LINEAR CHANNEL SELF-BOOSTING: MARGIN COMMENTS ON ONE LINE

The line

V = V0 + [C/(C+D)] · [(N−1)ΔVpass + ΔVpgm]/N

V is the final potential of a channel shared by N cells and V0 its potential at isolation. C is the gate-to-channel and D the channel-to-body capacitance per cell. ΔVpass is the rise of each of the N−1 pass gates after isolation, ΔVpgm that of the program gate. The body is held at 0 V, the reference for all potentials. Below, r = C/(C+D).

The setting

A model n-channel string of 64 cells is precharged to 2 V from the bit line through its select transistor. All cell gates stand at 4 V during precharge. After isolation the pass gates rise by 6 V and the program gate by 16 V. The capacitance ratio D/C = 0.25 is assumed.

The question

One condition is changed at a time. Which way does V move, and by how much?

(a) The precharge level is 0.5 V lower.
(b) The string has 128 cells, or 16.
(c) The pass gates rise 1 V further.
(d) The program gate rises 1 V further.
(e) D is doubled.
(f) Isolation comes late: every gate makes the first 2 V of its rise while the select transistor still conducts.
(g) The body is lowered by 1 V after isolation.
(h) One pass cell was programmed earlier, and its threshold is 0.5 V higher.

PART ONE: COMMENTS ON THE LINE

[1] At "isolated": what is conserved?

The number of mobile electrons in the whole string is conserved, not the number under each gate. Let qᵢ be the magnitude of the electron charge under gate i, and Gᵢ the potential of that gate. In the linear model

qᵢ = C(Gᵢ − V − Tᵢ) − D(V − B).

B is the body potential. Tᵢ collects the work functions, the fixed charge and the charge stored in the cell. The first term is the charge that the gate calls for; the second is the part of it that the body supplies. While all cells conduct, one potential V serves the whole channel.

Isolation fixes the sum of the qᵢ. With Tᵢ, C and D constant, the difference between the final state and the state at isolation is

0 = C ΣΔGᵢ − N(C+D)ΔV + N D ΔB.

Hence

ΔV = r · (ΣΔGᵢ)/N + (1−r)ΔB.

With ΔB = 0, N−1 gates moving by ΔVpass and one by ΔVpgm, this is the line above.

The premises are a linear charge relation, a conducting channel at both ends of the comparison, no leakage, generation or tunnelling, and no coupling to select gates or neighbouring strings.

[2] At "isolated": what keeps the select transistors off?

Take both select gates to 0 V after precharge, and let both select thresholds be positive. The bit line stays at V0 and the source line between 0 V and V0. As the channel rises, the lower terminal of each select transistor is the outer one, so its gate-to-source voltage is zero or negative. That is below threshold. In a model where a transistor below threshold carries no current, the rising channel cannot reopen either switch.

[3] At "C": where did the floating gate go?

Let C₁ join the control gate to the floating gate, and C₂ the floating gate to the channel. The charge on the floating gate is fixed, so its potential F changes by

ΔF = (C₁ΔG + C₂ΔV)/(C₁+C₂).

The charge on the channel side of C₂ then changes by

C₂(ΔV − ΔF) = [C₁C₂/(C₁+C₂)] (ΔV − ΔG).

So C is the series capacitance C₁C₂/(C₁+C₂). The stored charge shifts Tᵢ and cancels from the difference. The same cancellation holds for fixed charge in a linear charge-trap stack.

[4] At the fraction 1/N: what is being averaged?

The channel responds to the mean gate swing. Splitting off the common part gives

V = V0 + r[ΔVpass + (ΔVpgm − ΔVpass)/N].

The common swing acts on every cell and carries no factor 1/N. The extra swing of the program gate acts on one cell, and its effect is shared among N.

For the setting, r = 0.800, the mean swing is 6.16 V, and

V = 6.925 V.

The program gate ends at 20 V, which leaves 13.1 V between it and the channel. For a pass gate this difference is 3.08 V.

[5] At the unspoken condition: do the cells still conduct at the end?

Define the overdrive of a cell as uᵢ = qᵢ/C. A cell conducts while uᵢ is positive. For a pass cell the balance of comment [1] gives

Δu = ΔVpass − ΔV/r = −(ΔVpgm − ΔVpass)/N.

A common rise of all gates leaves each cell's electrons where they are. The extra rise of the program gate draws electrons out of the pass cells. In the setting each pass cell loses 0.156 V of overdrive. The smallest overdrive at isolation is assumed to be 1 V, so all pass cells conduct at the end. The program cell gains electrons and conducts too.

The same minimum is assumed at isolation for every changed string below, except for the one reprogrammed cell in (h).

[6] At "swings": does their order matter?

The derivation compares two states, so the order of the ramps does not enter the final V. It can matter on the way. Suppose that the pass gates rise first. In the linear relation the program cell would then lose an overdrive of (N−1)ΔVpass/N = 5.91 V. A program cell with the minimum overdrive runs empty before that and separates its two sides. For that interval one common V is no longer a valid premise.

When the program gate rises, the cell fills again and the two sides rejoin. If no electron has left or entered the string, the total charge is the original one, and the final V is again that of the line.

PART TWO: RESPONSES

[7] On (a): a lower precharge

Reasoning. V falls. The gate swings after isolation are unchanged, and so is the rise they cause. The whole deficit in V0 therefore survives to the end, without a factor r.

Calculation. The change is −0.5 V, from 6.925 V to 6.425 V.

The gap to fill is why r is absent. A lower precharge means more electrons in the channel. Each cell holds an extra charge (C+D) × 0.5 V, because both capacitances see the lower channel potential. After isolation this extra charge still lowers the potential by itself divided by C+D, and the capacitances cancel.

[8] On (b): a longer or shorter string

Reasoning. The common swing is indifferent to N. The extra swing of the program gate is positive here and is shared among N cells. A longer string therefore lowers V, and a shorter one raises it.

Calculation. From N to N′ cells,

change = r(ΔVpgm − ΔVpass)(1/N′ − 1/N).

For 128 cells V falls by 0.0625 V; for 16 cells it rises by 0.375 V. In the limit of large N the potential tends to V0 + rΔVpass = 6.800 V.

The short string needs a second look at comment [5]. Each of its pass cells gives up 0.625 V of overdrive, which is still below the assumed 1 V. With this minimum overdrive, the condition for conducting pass cells is N > (ΔVpgm − ΔVpass)/u, which here means N > 10.

[9] On (c): a larger pass swing

Reasoning. V rises. Of the N gates, N−1 take part, and each cell passes on the fraction r. The gain per volt is therefore r reduced by the factor (N−1)/N.

Calculation.

change = r(N−1)/N × 1 V = +0.787 V.

The two kinds of cell see opposite effects. At the program cell the gate has not moved further, so its gate-to-channel voltage falls by 0.787 V. At a pass cell the gate gains 1 V and the channel less, so the gate-to-channel voltage rises by 0.212 V.

[10] On (d): a larger program swing

Reasoning. V rises again, but one gate now does the lifting for N cells. The effect must be smaller than in (c) by the factor N−1, the ratio of the numbers of moving gates.

Calculation.

change = r/N × 1 V = +0.0125 V.

The channel therefore does little to follow its program gate: the gate-to-channel voltage there grows by 0.988 V for a further gate rise of 1 V.

How much additional pass swing y would hold that voltage constant? The channel must rise by the same amount s as the program gate:

r[(N−1)y + s]/N = s, so y = s(N−r)/[r(N−1)].

For s = 1 V this gives y = 1.25 V. It exceeds s/r, because r < 1 makes N−r larger than N−1.

[11] On (e): a doubled body capacitance

Reasoning. V falls. More of the charge called for by the gates is supplied by the body, so the channel follows the gates less closely. V0 is set by the bit line and does not change; the loss is confined to the boosted part.

A first estimate uses the slope of r with respect to D:

dr/dD = −C/(C+D)².

Multiplied by the increase D and by the mean swing, it predicts a fall of 0.985 V. The slope becomes less steep as D grows, so this estimate must be too large.

Calculation. The coupling ratio goes from 0.800 to C/(C+2D) = 0.667. Without linearization,

change = −CD/[(C+D)(C+2D)] × mean swing = −0.821 V.

The ratio of the full change to the slope estimate is (C+D)/(C+2D) = 0.833. It depends on the capacitances alone, since the mean swing cancels.

The final potential V is plotted against D/C, with V0 = 2 V and the mean swing of 6.16 V held fixed. The slope estimate is the straight line that touches the full curve at D/C = 0.25. The curve flattens as D grows, so at the doubled value the line lies below it, by 0.164 V.

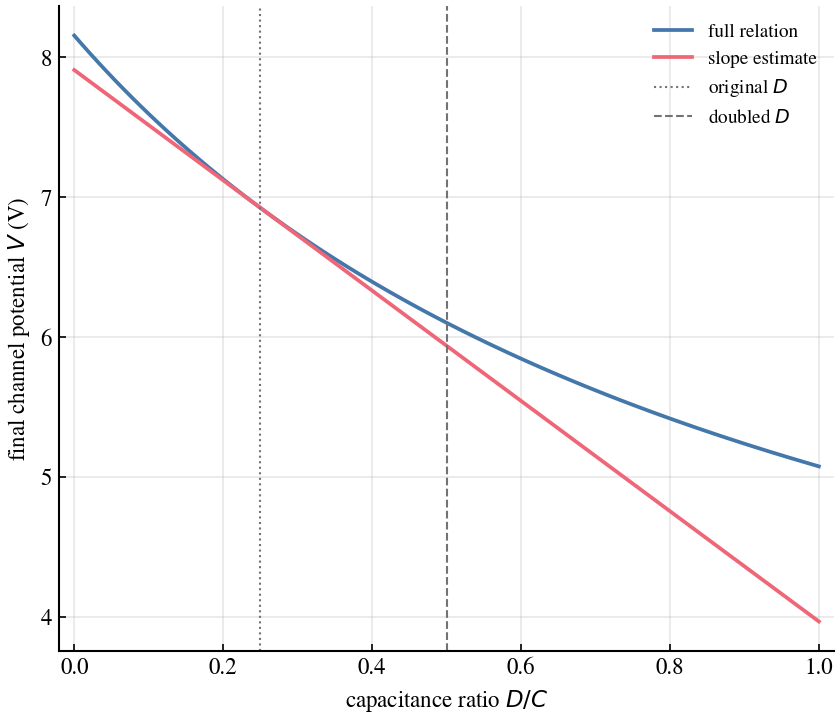

[12] On (f): late isolation

Reasoning. V falls, although every gate ends at the same voltage as before. While the select transistor conducts, the bit line holds the channel at V0. The first part of the gate rise then draws electrons in from the bit line instead of lifting the channel. When the switch opens, those electrons are trapped inside.

Calculation. After isolation the pass gates have 4 V left to rise and the program gate 14 V. The mean swing is smaller by 2 V, so

change = −r × 2 V = −1.60 V.

The electron count gives the same answer. Each cell takes in a charge C × 2 V, because the gate moves while channel and body stand still. That charge lowers the isolated channel by C/(C+D) × 2 V.

This also explains the difference from (a). A lower precharge adds (C+D) times a voltage to the channel charge of each cell; an early gate rise adds C times a voltage. The first loss therefore comes through in full and the second reduced by r.

[13] On (g): a lowered body

Reasoning. V falls. The body is a further plate, coupled to every cell through D, and the channel is dragged along in its direction. The fraction is D/(C+D), the complement of r.

Calculation. From the last term in comment [1],

change = −(1−r) × 1 V = −0.200 V.

No factor 1/N appears, since the body acts on all cells. Nor does the overdrive of a cell change: the relation for qᵢ gives Δu = −ΔV/r + (D/C)ΔB, and inserting ΔV = (1−r)ΔB makes this zero.

Timing matters here as it does in (f). If the body were lowered before isolation and then held, the bit line would still set V0, ΔB after isolation would be zero, and V would not change.

[14] On (h): one cell with a higher threshold

Reasoning. V does not change. The programmed cell holds fewer electrons at precharge. At the end it calls for fewer electrons by the same amount. No surplus is left to move the channel.

Calculation. Tᵢ rises by 0.5 V in both states that are compared. It contributes −C × 0.5 V to the total charge before and after, and cancels. The change is 0 V.

What does change is the margin in comment [5]. If this cell otherwise had the minimum overdrive, it starts with 0.500 V and gives up 0.156 V to the program cell. It ends with 0.344 V and still conducts, so the line still applies.

THE RESPONSES SIDE BY SIDE

Change: effect on V
(a) precharge lower by 0.5 V: −0.5 V
(b) 128 cells: −0.0625 V
(b) 16 cells: +0.375 V
(c) pass swing larger by 1 V: +0.787 V
(d) program swing larger by 1 V: +0.0125 V
(e) D doubled: −0.821 V
(f) first 2 V of all gate rises before isolation: −1.60 V
(g) body lowered by 1 V after isolation: −0.200 V
(h) one threshold higher by 0.5 V: 0 V

Three questions settle each sign and size. Does the change alter the charge trapped at isolation, as in (a) and (f)? Does it move a plate afterwards, and over how many cells, as in (c), (d) and (g)? Or does it alter how the response is shared, as in (b) and (e)? Case (h) alters the trapped charge and the charge needed at the end by equal amounts, and therefore drops out.